# Flux balance for substrate fluorescence at grazing incidence

## 1. Model and conventions

**System.** A doped semiconductor half-space, patterned on uniform As doping in Si and excited at 12.5 keV. This photon energy is taken to lie above the absorption edge of the dopant line that is counted. The optical constants below are assumed, so the numerical results belong to the model.

**Geometry.**

- $t$: glancing angle of the incident beam, measured from the surface; $s=\sin t$.
- $\varphi$: take-off angle of the detected X-rays, measured from the surface.
- $z$: depth, positive into the substrate.
- $I_0$: incident photon flux density through a plane perpendicular to the beam, the same at every $t$. Unit surface area therefore receives $I_0 s$ photons per unit time.
- The detector views a fixed, uniformly illuminated surface area within a small fixed solid angle.

**Optics.** Time factor $e^{-i\omega t'}$ ($t'$ is time), vacuum wavenumber $k$, electric field parallel to the surface, nonmagnetic substrate. The squared refractive index is written

$$n^2=1-2\delta+2i\beta,\qquad \mu=2k\beta .$$

This defines $\delta$, $\beta$ and $\mu$. The critical angle $t_c$ is defined by $\sin^2 t_c=2\delta$.

**Emission.** The line is emitted isotropically, at a rate per volume proportional to $|E/E_0|^2$, where $E_0$ is the incident amplitude. Secondary excitation is left out. Emitted photons travel straight, with attenuation coefficient $\mu_f$, and cross the surface without reflection or refraction.

**Assumed parameters.** $\delta=$ 3 × 10⁻⁶, $\mu=$ 40 cm$^{-1}$, $\mu_f=$ 70 cm$^{-1}$. They give $t_c=$ 0.140°.

## 2. The flux-balance law

Inside the substrate the field varies with depth as $e^{ik(p+iq)z}$, with $p,q>0$ and

$$(p+iq)^2=n^2-\cos^2t=s^2-2\delta+2i\beta .$$

Hence $pq=\beta$ and $p^2-q^2=s^2-2\delta$.

Continuity of $E$ and $dE/dz$ at $z=0$:

$$1+r=\tau,\qquad s(1-r)=(p+iq)\tau .$$

The solution is

$$r=\frac{s-p-iq}{s+p+iq},\qquad \tau=\frac{2s}{s+p+iq}.$$

With $R=|r|^2$,

$$1-R=\frac{4sp}{(s+p)^2+q^2},\qquad\text{so}\qquad s(1-R)=p\,|\tau|^2 .$$

The intensity is $|E/E_0|^2=|\tau|^2e^{-z/D}$, with penetration depth

$$D=\frac{1}{2kq}=\frac{p}{\mu}.$$

The downward photon flux is $J(z)=I_0\,p\,|\tau|^2e^{-z/D}$, from the normal component of the Poynting vector. Its loss per unit depth is the absorption per unit volume:

$$-\frac{dJ}{dz}=2kpq\,I_0|\tau|^2e^{-z/D}=\mu I_0|E/E_0|^2 .$$

Integrate over all depths:

$$\boxed{\;|\tau|^2D=\frac{(1-R)\sin t}{\mu}\;}$$

Surface intensity times penetration depth is the absorbed flux divided by $\mu$. If every photon emitted towards the detector escapes, the fluorescence per unit area is proportional to $(1-R)\sin t$.

## 3. Task

At $t_1=$ 0.1° the dopant line gives a made-up reading $S_1=$ 2 s$^{-1}$. The detector sits at $\varphi=$ 5°. Predict the count rate $S_2$ at $t_2=$ 5°.

## 4. Wrong attempt

**This attempt is wrong, and so is its answer.**

(a) The doping is uniform, so the signal is an integral of the intensity over depth, with a constant $C$ independent of $t$:

$$S=C\int_0^\infty|\tau|^2e^{-z/D}\,dz .$$

(b) The integral is $|\tau|^2D$. By flux balance,

$$S=\frac{C}{\mu}(1-R)\sin t .$$

(c) The constant cancels in the ratio:

$$S_2=S_1\,\frac{(1-R_2)\sin t_2}{(1-R_1)\sin t_1}.$$

(d) Numbers: $(1-R_1)\sin t_1=$ 3.69 × 10⁻⁵ and $(1-R_2)\sin t_2=$ 0.0872.

**Wrong answer:** $S_2=$ 4720 s$^{-1}$.

## 5. Symptom

A photon from depth $z$ travels $z/\sin\varphi$ through the substrate. It escapes with probability $e^{-z/\Lambda}$, where

$$\Lambda=\frac{\sin\varphi}{\mu_f}.$$

The intensity at any depth is at most its surface value $|\tau|^2$. Therefore

$$S\le C|\tau|^2\int_0^\infty e^{-z/\Lambda}dz=C|\tau|^2\Lambda .$$

This bound holds for every penetration depth. The attempt claims $S_2=C|\tau_2|^2D_2$, so it needs $D_2\le\Lambda$. Yet

- $D_2=$ 2.18 × 10⁴ nm,
- $\Lambda=$ 1.25 × 10⁴ nm.

The claimed signal exceeds the bound by the factor 1.75. The contradiction does not depend on the value of $C$.

## 6. The faulty line

Line (a). It gives photons from every depth the same weight and omits $e^{-z/\Lambda}$. The flux-balance identity used in (b) is correct: it counts absorbed photons. The error is to equate the photons emitted towards the detector with the photons that reach it.

## 7. Mended derivation

Restore the escape probability:

$$S=C|\tau|^2\int_0^\infty e^{-z/D}e^{-z/\Lambda}\,dz=\frac{C|\tau|^2D}{1+D/\Lambda}.$$

Insert flux balance and $D=p/\mu$:

$$\boxed{\;S=\frac{C}{\mu}\,\frac{(1-R)\sin t}{1+D/\Lambda},\qquad \frac{D}{\Lambda}=\frac{\mu_f}{\mu}\,\frac{p}{\sin\varphi}\;}$$

For a given $C$, the uncorrected law is too high by the relative amount $D/\Lambda$.

The ratio for the task is

$$\frac{S_2}{S_1}=\frac{(1-R_2)\sin t_2}{(1-R_1)\sin t_1}\;\frac{1+D_1/\Lambda}{1+D_2/\Lambda}.$$

Here $D_1=$ 4.59 nm, $D_1/\Lambda=$ 3.69 × 10⁻⁴ and $D_2/\Lambda=$ 1.75.

**Correct answer for the model:** $S_2=$ 1720 s$^{-1}$.

**Why the critical angle matters.** Solving the two relations between $p$ and $q$ gives

$$p=\sqrt{\tfrac12\left[u+\sqrt{u^2+4\beta^2}\right]},\qquad u=s^2-2\delta .$$

Let $\beta\to0$ at fixed $\mu_f/\mu$ and fixed $\varphi$:

- $t<t_c$: $p\to0$, so $D/\Lambda\to0$ and the escape correction disappears.
- $t>t_c$: $p\to\sqrt{s^2-2\delta}$, so $D/\Lambda$ stays finite.

Weak absorption of the incident beam therefore does not remove the correction above $t_c$.

## 8. Size of the error

The calibration at $t_1$ is common to both predictions. The overestimate factor is $(1+D/\Lambda)/(1+D_1/\Lambda)$.

The law without escape loss climbs almost in a straight line with $t$, while the mended result bends over and falls ever further behind it. Both predicted count rates are plotted for angles above $t_c$, with the detector fixed at $\varphi=$ 5°, the reading $S_1=$ 2 s$^{-1}$ at $t_1=$ 0.1° as calibration, and the assumed optical constants.

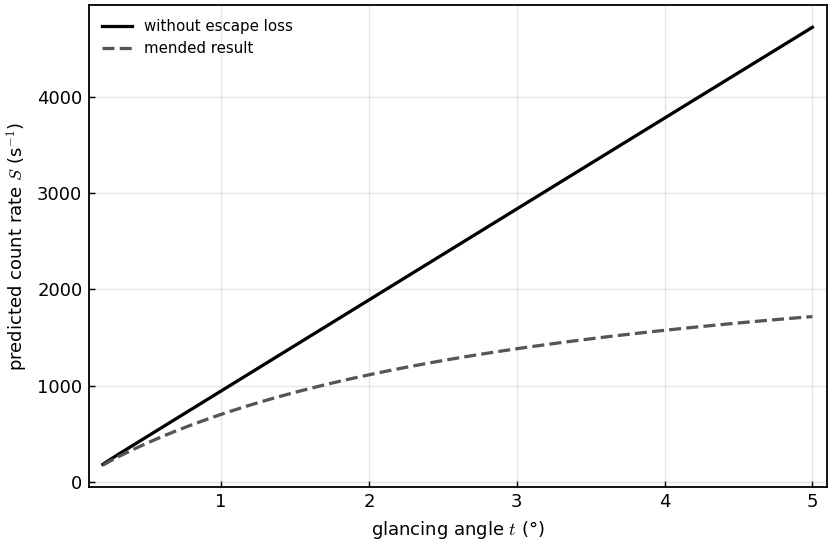

| $t$ (°) | $D$ (nm) | law without escape loss (s$^{-1}$) | mended result (s$^{-1}$) | overestimate factor |
|---|---|---|---|---|
| 0.1 | 4.59 | 2 | 2 | 1 |
| 0.3 | 1160 | 283 | 259 | 1.09 |
| 1 | 4320 | 946 | 702 | 1.35 |
| 5 | 2.18 × 10⁴ | 4720 | 1720 | 2.75 |

At $t_2$ the wrong answer is too high by 175 %.

**Effect on a concentration.** Take a second wafer with the same optical constants and an unknown dopant density. Calibrate at $t_1$ on the first wafer and read the second at $t_2$. The signal is proportional to the density, so the uncorrected law returns the true density multiplied by 0.364.

**Angle for a chosen error.** Let the permitted value of $D/\Lambda$ be $\eta$. Then

$$p_\eta=\eta\,\frac{\mu\sin\varphi}{\mu_f},\qquad \sin^2t_\eta=2\delta+p_\eta^2-\frac{\beta^2}{p_\eta^2}.$$

The second relation is $p^2-q^2=s^2-2\delta$ with $q=\beta/p$. Since $p^2-\beta^2/p^2$ increases with $p$, the depth grows steadily with $t$, and each permitted error has at most one limiting angle. For $\eta=$ 1 %, $t_\eta=$ 0.1432°, which is 1.020 times $t_c$. In this model the permitted error is thus exceeded from just above the critical angle onwards.

## 9. Limit check

Let $\delta/s^2\to0$ and $\beta/s^2\to0$ at fixed $\mu$. Then $p\to s$, $|\tau|^2\to1$ and $D\to s/\mu$. The mended result becomes

$$\frac{S}{C}\to\frac{1}{\mu/\sin t+\mu_f/\sin\varphi}.$$

This is the straight-ray result: each term in the denominator is an attenuation per unit depth, one for the way in and one for the way out. At $t_2$ the full expression differs from this limit by 0.025 %.

## 10. Exercises

**1.** Move the detector to the surface normal, so that $\sin\varphi=1$. By what percentage does the uncorrected law now overestimate $S_2$, with calibration at $t_1$?

*Answer.* Now $\Lambda=1/\mu_f$. The overestimate is

$$\frac{1+\mu_fD_2}{1+\mu_fD_1}-1,$$

which is 15.2 %.

**2.** Can any take-off angle reduce $D_2/\Lambda$ to 1 % at $t_2$?

*Answer.* No. Because $\sin\varphi\le1$, the smallest possible value is $\mu_fD_2=$ 15.2 %, which is above the target. The escape factor has to be kept in the formula, or $t$ has to be lowered.